## Hamaker constant of a liquid surface from its wavevector-dependent tension

### Readings and task

A model water surface borders its vapour. The attraction between two molecules depends on their separation $r$ alone and is $w(r)=-C_6/r^6$ beyond a distance $\sigma$. The following surface tensions $\gamma(q)$ are made for this exercise. The entry at $q=0$ is the tension of the flat surface.

| $q$ (1/nm) | $\gamma(q)$ (J/m²) |
|---|---|
| 0 | 0.07202 |
| 0.5 | 0.07160 |
| 1.0 | 0.07087 |
| 1.5 | 0.06964 |
| 2.0 | 0.06823 |
| 2.5 | 0.06676 |
| 3.0 | 0.06492 |

Each reading has an independent Gaussian error of zero mean and standard deviation $s=$ 0.00005 J/m². Sought are the Hamaker constant $A=\pi^2C_6\,\Delta\rho^2$, where $\Delta\rho$ is the difference of the number densities of liquid and vapour, and a length $\ell$ that describes the short-range part of the attraction.

### Energy of a corrugated surface

The free energy functional consists of a local part and a pair part,

$$
F[\rho]=\int f(\rho)\,d^3r+\frac12\iint \rho(\mathbf r)\rho(\mathbf r')\,w(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r' .
$$

In the sharp-kink model the density has its bulk liquid value for $z<h(\mathbf x)$ and its bulk vapour value for $z>h(\mathbf x)$. The two phases coexist, their volumes are fixed, and gravity is omitted. The local part then does not depend on the shape of the surface. In the pair part, write

$$
\rho\rho'=\tfrac12(\rho^2+\rho'^2)-\tfrac12(\rho-\rho')^2 .
$$

The first term again depends on the phase volumes alone. The second is nonzero when the two points lie on opposite sides of the surface. With both orderings counted, the surface energy is

$$
E=-\frac{\Delta\rho^2}{2}\iint d^2x\,d^2x'\,K(R,u),\qquad
K(R,u)=\int_{-u}^{\infty}(t+u)\,w\!\left(\sqrt{R^2+t^2}\right)dt ,
$$

where $R=|\mathbf x-\mathbf x'|$ and $u=h(\mathbf x)-h(\mathbf x')$. The factor $t+u$ is the length over which the lower point can move when the height difference $t$ of the pair is held fixed.

Two differentiations give $\partial^2K/\partial u^2=w(\sqrt{R^2+u^2})$. The term linear in $u$ cancels when $\mathbf x$ and $\mathbf x'$ are exchanged. To second order the excess energy over the flat surface is therefore

$$
\Delta E=-\frac{\Delta\rho^2}{4}\iint d^2x\,d^2x'\,w(R)\,[h(\mathbf x)-h(\mathbf x')]^2 .
$$

Take $h=a\cos(\mathbf q\cdot\mathbf x)$. The average of the squared height difference over the surface is $a^2[1-\cos(\mathbf q\cdot\mathbf R)]$. Define $\gamma(q)$ by setting the excess energy per area equal to $\tfrac14\gamma(q)q^2a^2$, which is the form that a constant tension gives. Then

$$
q^2\gamma(q)=\Delta\rho^2\,[\hat w(q)-\hat w(0)],\qquad
\hat w(q)=2\pi\int_0^\infty R\,J_0(qR)\,w(R)\,dR .
$$

Here $\hat w$ is the two-dimensional transform of the attraction in the plane $z=0$. Since $1-J_0(x)=x^2/4+O(x^4)$, the limit $q\to0$ is

$$
\gamma_0=-\frac{\pi\Delta\rho^2}{2}\int_0^\infty R^3w(R)\,dR .
$$

The flat surface has the energy per area $-\tfrac12\Delta\rho^2\int d^2R\,K(R,0)$. In spherical coordinates this is the same integral, so the reading at $q=0$ belongs to the same function $\gamma(q)$.

### The logarithm from the tail

The region $R>\sigma$ contributes $2\pi C_6q^4I(q\sigma)$ to $\hat w(q)-\hat w(0)$, with

$$
I(a)=\int_a^\infty\frac{1-J_0(x)}{x^5}\,dx .
$$

The series $1-J_0(x)=x^2/4-x^4/64+x^6/48^2-\dots$ gives

$$
I'(a)=-\frac{1}{4a^3}+\frac{1}{64a}-\frac{a}{48^2}+\dots,
\qquad
I(a)=\frac{1}{8a^2}+\frac{\ln a}{64}+K_0-\frac{a^2}{2\cdot 48^2}+\dots
$$

The constant $K_0$ follows from the Mellin transform

$$
M(p)=\int_0^\infty x^{p-1}[1-J_0(x)]\,dx=-\frac{2^{p-1}\,\Gamma(p/2)}{\Gamma(1-p/2)},\qquad -2<p<0 .
$$

Split this integral at $x=1$ and integrate the first two powers of the series separately on $0<x<1$. This continues $M$ to $-6<p<0$, apart from poles at $p=-2$ and $p=-4$, and shows that $K_0$ is the limit of $M(p)+1/[64(p+4)]$ as $p\to-4$. Expanding the gamma functions there gives

$$
K_0=\frac{1}{64}\left(\gamma_E-\frac32-\ln2\right),
$$

where $\gamma_E$ is Euler's constant.

For $R<\sigma$ let $w(R)$ be any function for which $\int_0^\sigma R|w|\,dR$ is finite. Its contribution is a power series in $q^2$, so it changes $\gamma_0$ and the coefficient of $q^2$ in $\gamma(q)$ but not the coefficient of the logarithm. Collecting terms,

$$
\gamma(q)=\gamma_0+B\,q^2\ln(q\ell)+O(q^4),\qquad
B=\frac{\pi C_6\,\Delta\rho^2}{32}=\frac{A}{32\pi},
$$

$$
\ln\ell=\ln\frac{\sigma}{2}+\gamma_E-\frac32+\frac{1}{C_6}\int_0^\sigma R^5w(R)\,dR .
$$

The derivative of $q^2\ln(q\ell)$ is $q[2\ln(q\ell)+1]$, which is negative for $q\ell<e^{-1/2}$. The tension therefore first decreases with $q$. A bending rigidity $\kappa$, defined by $\gamma(q)=\gamma_0+\kappa q^2+\dots$, would be the limit of $[\gamma(q)-\gamma_0]/q^2$ as $q\to0$. This quotient behaves as $B\ln(q\ell)$ and tends to $-\infty$, so no finite $\kappa$ exists.

### A linear form for the inversion

Choose the reference wavevector $k=$ 1 nm⁻¹ and set $x=q/k$. Without the $O(q^4)$ remainder the law reads

$$
\gamma=\gamma_0-P\,x^2+Q\,x^2\ln x,\qquad Q=Bk^2,\qquad P=-Q\ln(k\ell).
$$

It is linear in $\theta=(\gamma_0,P,Q)^T$. The two parameters sought follow from

$$
A=\frac{32\pi Q}{k^2},\qquad \ell=\frac1k\,e^{-P/Q}.
$$

Let $y$ be the column of the seven readings and let $X$ have the rows $(1,\,-x_i^2,\,x_i^2\ln x_i)$, with $(1,0,0)$ for $q=0$. Then $y=X\theta+\varepsilon$, where $\varepsilon$ is the column of errors. Setting the derivative of $|y-X\theta|^2$ with respect to $\theta$ to zero gives

$$
\hat\theta=Gy,\qquad G=(X^TX)^{-1}X^T .
$$

Because $GX=1$, the error of the estimate is

$$
\hat\theta-\theta=G\varepsilon .
$$

This relation carries the errors of the readings into the parameters. For independent errors of variance $s^2$ it yields the covariance matrix

$$
\mathrm{Cov}(\hat\theta)=s^2GG^T=s^2(X^TX)^{-1}\equiv s^2C .
$$

### Inferred parameters

The readings give the following estimates.

| Parameter | Estimate (J/m²) | Standard error (J/m²) |
|---|---|---|
| $\gamma_0$ | 0.07200 | 3.8 × 10⁻⁵ |
| $P$ | 0.00118 | 3.3 × 10⁻⁵ |
| $Q$ | 3.63 × 10⁻⁴ | 3.0 × 10⁻⁵ |

The Hamaker constant of the model liquid is thus 3.65 × 10⁻²⁰ J, with a standard error of 3.0 × 10⁻²¹ J, or 8.2 percent.

The next table compares readings and fit. Its last column is the row of $G$ that belongs to $Q$, so each entry states by how much $Q$ changes per unit change of that reading.

| $q$ (1/nm) | Fitted $\gamma$ (J/m²) | (Reading − fit)/$s$ | Weight in $Q$ |
|---|---|---|---|
| 0 | 0.07200 | 0.39 | 0.307 |
| 0.5 | 0.07164 | -0.83 | 0.149 |
| 1.0 | 0.07082 | 1.05 | -0.083 |
| 1.5 | 0.06967 | -0.60 | -0.250 |
| 2.0 | 0.06828 | -0.92 | -0.279 |
| 2.5 | 0.06669 | 1.44 | -0.117 |
| 3.0 | 0.06495 | -0.54 | 0.273 |

The weights sum to zero up to rounding, as $GX=1$ requires. An offset common to all seven readings hence enters $\gamma_0$ and leaves $A$ unchanged.

The sum of the squared residuals in units of $s^2$ is $\chi^2=$ 5.53. With seven readings and three parameters, Gaussian errors give $\chi^2$ the mean 4 and the variance 8. The value found lies within one standard deviation of this mean.

Now set $Q=0$, which leaves a constant tension and a constant rigidity. The refitted sum is 156, while its mean would be 5 and its variance 10 if this form were true. The excess is more than ten standard deviations, so the readings reject the form $\gamma_0+\kappa q^2$. The increase of $\chi^2$ equals $(Q/s_Q)^2$, where $s_Q$ is the standard error of $Q$.

In the fitted law the quotient $[\gamma(q)-\gamma_0]/q^2$ is −1.43 × 10⁻²¹ J at $q=$ 0.5 nm⁻¹ and −7.84 × 10⁻²² J at $q=$ 3.0 nm⁻¹. A constant rigidity would make the two values equal.

Is the quotient independent of $q$, as a constant rigidity requires? The plot shows it for the fitted law and for the six readings at $q>0$, with $\gamma_0$ held at its fitted value of 0.07200 J/m². The readings rise with $q$ along the logarithmic curve, which becomes steeper towards small $q$, instead of lying on a horizontal line.

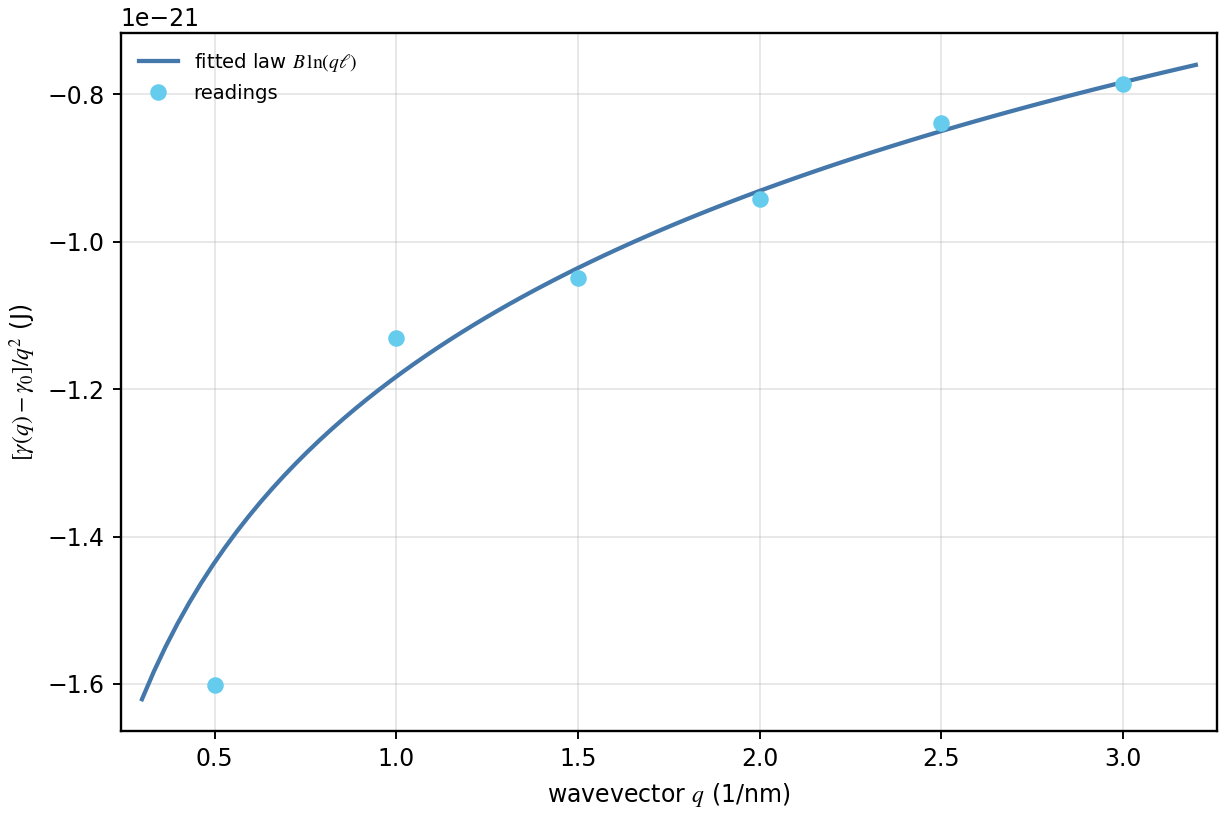

### Error of the short-range length

The estimate of the length is $\ell=$ 0.0386 nm. Its logarithm is $\ln(k\ell)=-P/Q$, and to first order

$$
\delta\ln\ell=-\frac{\delta P}{Q}+\frac{P}{Q^2}\,\delta Q .
$$

Squaring and averaging gives

$$
\mathrm{Var}(\ln\ell)=\frac{s^2}{Q^2}\left[C_{PP}-\frac{2P}{Q}\,C_{PQ}+\frac{P^2}{Q^2}\,C_{QQ}\right].
$$

The standard error of $\ln\ell$ is 0.18. The correlation coefficient of $P$ and $Q$ is 0.983. As it is positive and $P/Q>0$, the middle term lowers the variance, and treating $P$ and $Q$ as independent would give the larger value 0.28.

### Systematic errors

**Scale of the wavevector.** Suppose that the true wavevector is $(1+\eta)q$ when $q$ is recorded. Substitution into the law gives the wavevector-dependent term

$$
B(1+\eta)^2q^2\ln[(1+\eta)q\ell] .
$$

The analysis then returns $(1+\eta)^2A$ in place of $A$ and $(1+\eta)\ell$ in place of $\ell$. To first order the relative error of $A$ is twice that of the wavevector scale.

**Offset of the flat-surface reading.** If the reading at $q=0$ alone is too high by $\delta$, then $Q$ shifts by its weight in the table times $\delta$. For $\delta=s$ the Hamaker constant shifts by 1.5 × 10⁻²¹ J.

**Omitted power of $q$.** The size of the first omitted term depends on the core. For an empty core, $w(R)=0$ at $R<\sigma$, the series for $I(a)$ gives the term

$$
-\frac{B\sigma^2}{72}\,q^4
$$

in $\gamma(q)$. The same core has $\gamma_0=A/(4\pi\sigma^2)$, from which $\sigma=$ 0.201 nm. Multiplying the column of these terms by $G$ shows that they shift the inferred $A$ by −2.4 × 10⁻²² J. The magnitude of this shift is below the standard error of $A$.

### A test of the core

The empty core also fixes $\ell$ through $\ln\ell=\ln(\sigma/2)+\gamma_E-3/2$. The readings therefore yield $\sigma$ in two ways:

$$
\sigma_\gamma=\sqrt{\frac{A}{4\pi\gamma_0}},\qquad
\sigma_\ell=2\,\ell\,e^{3/2-\gamma_E}.
$$

The first is 0.201 nm and the second is 0.194 nm. Both contain $Q$, so their errors are correlated. For $T=\ln(\sigma_\ell/\sigma_\gamma)$ the first-order change is

$$
\delta T=\frac{\delta\gamma_0}{2\gamma_0}-\frac{\delta P}{Q}+\left(\frac{P}{Q^2}-\frac{1}{2Q}\right)\delta Q .
$$

With the full covariance matrix this gives a standard error of 0.14, whereas $T=$ −0.034. The two lengths agree within one standard error, so the readings are compatible with an empty core. The identification of $A$ with the coefficient of $q^2\ln q$ does not rest on that choice, because the core leaves this coefficient unchanged.